# Margin comments on the regression of a noisy verified level

**The result under comment.** A memory cell is programmed once and then read to verify it. Its true level $X$ is Gaussian with mean $m$ and variance $P$. The reading is $Y=X+E$, where the noise $E$ is Gaussian with mean zero and variance $Q$, and is independent of $X$. Both variances are positive. Then, given the reading $Y=y$, the true level is Gaussian with

$$\text{mean } M(y)=m+\frac{P}{P+Q}\,(y-m),\qquad \text{variance } V=\frac{PQ}{P+Q}.$$

**The argument in brief.**

- (a) Write the joint density of $X$ and $Y$.
- (b) Complete the square in $x$.
- (c) Divide by the density of $Y$ and read off mean and variance.
- (d) For $n$ averaged reads, replace $Q$ by the noise variance of the average.

**Conventions.** Capital letters are random quantities and small letters their values. The Gaussian density with mean $a$ and variance $v$ is

$$g(z;a,v)=\frac{1}{\sqrt{2\pi v}}\,e^{-(z-a)^2/(2v)} .$$

$\mathrm E$ with brackets is an expectation, $\Pr$ a probability, and $w=P/(P+Q)$ is the weight of the reading, so that $1-w=Q/(P+Q)$.

## Comment 1, to (a): where the joint density comes from

Independence is a premise about $X$ and $E$, not about $X$ and $Y$. It therefore gives the density of the pair $(X,E)$ as a product, $g(x;m,P)\,g(e;0,Q)$. The pair that is wanted is $(X,Y)$, with $y=x+e$. This change of variables has the Jacobian determinant

$$\frac{\partial(x,y)}{\partial(x,e)}=\det\begin{pmatrix}1&0\\1&1\end{pmatrix}=1 ,$$

so the density is carried over without an extra factor, and $e$ is replaced by $y-x$:

$$f(x,y)=\frac{1}{2\pi\sqrt{PQ}}\exp\!\left[-\frac{(x-m)^2}{2P}-\frac{(y-x)^2}{2Q}\right].$$

## Comment 2, to (b): the square, with the remainder kept

Let $u=x-m$ and $d=y-m$, so that $y-x=d-u$. Twice the negative exponent is

$$S=\frac{u^2}{P}+\frac{(d-u)^2}{Q}=u^2\left(\frac1P+\frac1Q\right)-\frac{2ud}{Q}+\frac{d^2}{Q}.$$

The first bracket is $(P+Q)/(PQ)=1/V$. Also $V/Q=P/(P+Q)=w$, which means $1/Q=w/V$. The first two terms are therefore $(u^2-2wdu)/V$, and completing the square gives

$$S=\frac{(u-wd)^2}{V}-\frac{w^2d^2}{V}+\frac{d^2}{Q}.$$

In the second term $w^2/V=w/Q$. The last two terms combine to $d^2(1-w)/Q=d^2/(P+Q)$. Hence

$$S=\frac{(x-M(y))^2}{V}+\frac{(y-m)^2}{P+Q}.$$

The remainder does not contain $x$, but it does contain $y$. It is the exponent of the density of the reading, as the next comment shows.

## Comment 3, to (c): the division

The definition of $V$ gives $PQ=V(P+Q)$. The prefactor of $f$ thus splits in the same way as the exponent:

$$f(x,y)=g\big(x;M(y),V\big)\;g\big(y;m,P+Q\big).$$

For fixed $y$ the first factor integrates to 1 over $x$. The density of the reading is therefore

$$f_Y(y)=\int_{-\infty}^{\infty}f(x,y)\,dx=g(y;m,P+Q),$$

and the quotient $f(x,y)/f_Y(y)$ is $g(x;M(y),V)$. This is the stated result, with its normalisation.

## Comment 4, to (c): conditioning on an event of probability zero

A continuous reading takes a given value $y$ with probability zero, so the elementary quotient of probabilities is not defined there. Take instead a reading in a small interval from $y$ to $y+h$. With $\Phi$ the distribution function of the standard Gaussian, the factorised density gives

$$\Pr(X\le t\mid y<Y\le y+h)=\frac{\int_y^{y+h}f_Y(y')\,\Phi\!\left(\frac{t-M(y')}{\sqrt V}\right)dy'}{\int_y^{y+h}f_Y(y')\,dy'} .$$

Both integrands are continuous in $y'$, and $f_Y(y)>0$. Divide numerator and denominator by $h$ and let $h\to0$. The quotient tends to $\Phi\big((t-M(y))/\sqrt V\big)$, which is the distribution function of a Gaussian with mean $M(y)$ and variance $V$. The phrase "given $Y=y$" has this limit as its meaning.

## Comment 5: an unbiased reading that still needs correction

The noise has mean zero, so $\mathrm E[Y\mid X=x]=x$. Yet the result says

$$\mathrm E[X-Y\mid Y=y]=M(y)-y=-(1-w)(y-m),$$

which is not zero unless $y=m$. The two statements average over different sets of cells. The first takes cells with the same true level, the second takes cells with the same reading.

The cause of the shift can be seen by comparing two true levels at equal distance $s>0$ from the reading, $y-s$ and $y+s$. The noise factor $e^{-s^2/(2Q)}$ is the same for both. The ratio of their joint densities is then set by programming alone:

$$\frac{f(y-s,y)}{f(y+s,y)}=\exp\!\left[\frac{(d+s)^2-(d-s)^2}{2P}\right]=\exp\!\left[\frac{2sd}{P}\right].$$

For a reading above the mean, $d>0$, this ratio exceeds 1. Among cells with that reading, a true level below the reading is more probable than one equally far above it. For $d<0$ the order is reversed. In both cases the correction points towards $m$.

## Comment 6: three variances that must be kept apart

Define the residual $R=X-M(Y)$. Given $Y=y$, it is Gaussian with mean zero and variance $V$, and neither depends on $y$. Hence $R$ is independent of $Y$, and

$$X=M(Y)+R .$$

The variance of $M(Y)$ is $w^2(P+Q)=wP$. Adding the variance of $R$ gives

$$wP+V=\frac{P^2+PQ}{P+Q}=P,$$

as it must. Over many cells, then, the raw readings have variance $P+Q$, the true levels $P$, and the corrected values $wP$. The raw readings overstate the spread of the true levels and the corrected values understate it. To recover the distribution of true levels from the corrected values, the residual variance $V$ has to be added back.

The same decomposition shows in what sense $M(y)$ is the best estimate. Let $k(Y)$ be any estimate with finite second moment. In the square of $X-k(Y)=R+\big(M(Y)-k(Y)\big)$ the cross term has expectation zero, because $R$ has mean zero and is independent of $Y$. Therefore

$$\mathrm E\big[(X-k(Y))^2\big]=V+\mathrm E\big[(M(Y)-k(Y))^2\big]\ \ge\ V .$$

For the uncorrected choice $k(Y)=Y$ the second term is $(1-w)^2(P+Q)=Q^2/(P+Q)$, and the sum is $Q$. The correction thus lowers the mean square error from $Q$ to $V=wQ$.

## Comment 7, to (d): why the average may stand for all reads

Let the reads be $Y_i=X+E_i$ for $i=1,\dots,n$. The $E_i$ are Gaussian with mean zero and variance $q$, independent of each other and of $X$. The true level stays the same during all reads. Two things need proof: that the average $\bar y$ carries all the information on $x$, and that its noise variance is $q/n$.

Given $X=x$, the density of the reads is proportional to $\exp[-\sum_i(y_i-x)^2/(2q)]$. Write $y_i-x=(y_i-\bar y)+(\bar y-x)$ and square. The cross term is $2(\bar y-x)\sum_i(y_i-\bar y)=0$, so

$$\sum_{i=1}^n(y_i-x)^2=\sum_{i=1}^n(y_i-\bar y)^2+n(\bar y-x)^2 .$$

The first sum does not contain $x$ and cancels when the density of $X$ given the reads is normalised. What remains is proportional to

$$\exp\!\left[-\frac{(x-m)^2}{2P}-\frac{(\bar y-x)^2}{2q/n}\right].$$

This is the exponent of Comment 1 with $y=\bar y$ and $Q=q/n$. The weight and the residual variance become

$$w_n=\frac{nP}{nP+q},\qquad V_n=\frac{Pq}{nP+q}.$$

The scatter of the individual reads about their average does not enter, since $q$ is taken as known.

Independence of the reads matters here. Suppose that each error is $E_i=C+F_i$, with one offset $C$ of variance $\kappa>0$ common to all reads and fresh parts $F_i$ of variance $q$, all Gaussian with mean zero and independent of each other and of $X$. The noise of the average is then $C+\bar F$, with variance $Q=\kappa+q/n$. As $n\to\infty$, the residual variance given the average tends to $P\kappa/(P+\kappa)$ instead of zero.

## Comment 8: a cell that has passed a window

A verify step may record a pass, $Y\in A$, in place of the value $y$. Here $A$ is an interval that the reading enters with probability $p>0$. Since $R$ is independent of $Y$, it keeps its mean and variance under this condition. From $X=M(Y)+R$ follow

$$\mathrm E[X\mid Y\in A]=m+w\big(\mathrm E[Y\mid Y\in A]-m\big),$$

$$\mathrm{Var}[X\mid Y\in A]=V+w^2\,\mathrm{Var}[Y\mid Y\in A].$$

However narrow the window, the variance of the true level does not fall below $V$.

The same holds if a failed cell is programmed again, provided that each attempt gives a fresh pair $(X,Y)$ with the same law, independent of the earlier attempts. The first pass occurs at attempt $j$ after $j-1$ failures. For sets $B$ of true levels and $D\subseteq A$ of readings, the accepted pair has the probability

$$\sum_{j=1}^{\infty}(1-p)^{j-1}\Pr(X\in B,\,Y\in D)=\frac{\Pr(X\in B,\,Y\in D)}{p},$$

which is the conditional probability given $Y\in A$ for a single attempt.

## Comment 9: a TiO₂ level verified by 16 reads

Take a model resistive cell with a TiO₂ film, whose level is the current at a fixed read voltage. Its assumed parameters are a programmed mean $m=$ 20 µA, a programming standard deviation $\sqrt P=$ 1.2 µA and a single-read noise standard deviation $\sqrt q=$ 2 µA. The premises of Comment 7 hold, with independent reads. The average of $n=$ 16 reads is given as $\bar y=$ 22 µA.

The variances are $P=$ 1.44 µA² and $Q=q/n=$ 0.250 µA². The table sets the averaged verify beside a single read that happens to show the same value, for which $Q=q$.

| Quantity | Single read | Average of 16 reads |
|---|---|---|
| Weight of the reading | 0.265 | 0.852 |
| Mean true level (µA) | 20.5 | 21.7 |
| Residual standard deviation (µA) | 1.03 | 0.462 |

After averaging, the mean true level lies 0.296 µA below the reading. The probability that the true level exceeds the reading is

$$\Pr(X>\bar y\mid\bar y)=1-\Phi\!\left(\frac{\bar y-M(\bar y)}{\sqrt{V_n}}\right),$$

which equals 0.261 here. A Gaussian centred on the reading itself would give $1/2$. For this model cell, the averaged verify therefore implies a true level of 21.7 µA with a standard deviation of 0.462 µA.

The density of the true level given the averaged verify peaks slightly below the reading, not on it. It is plotted for the average of 16 reads, beside the density before any reading and the one given a single read, with $m=$ 20 µA, $\sqrt P=$ 1.2 µA, $\sqrt q=$ 2 µA and the same reading of 22 µA in both cases. The single read leaves a broader density, whose peak stays closer to the programmed mean.

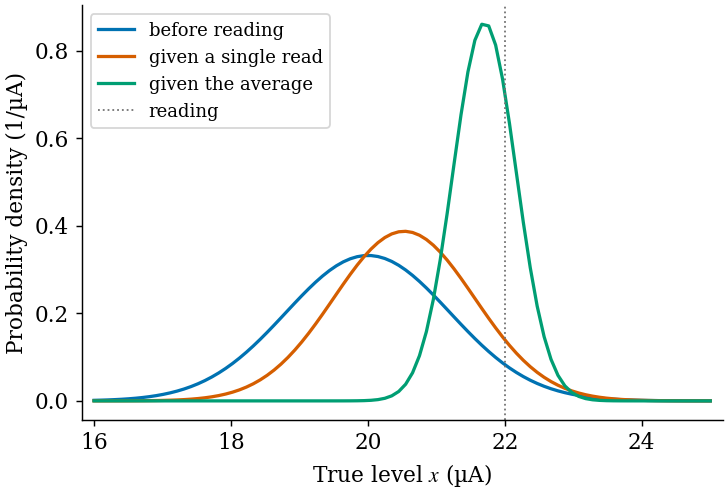

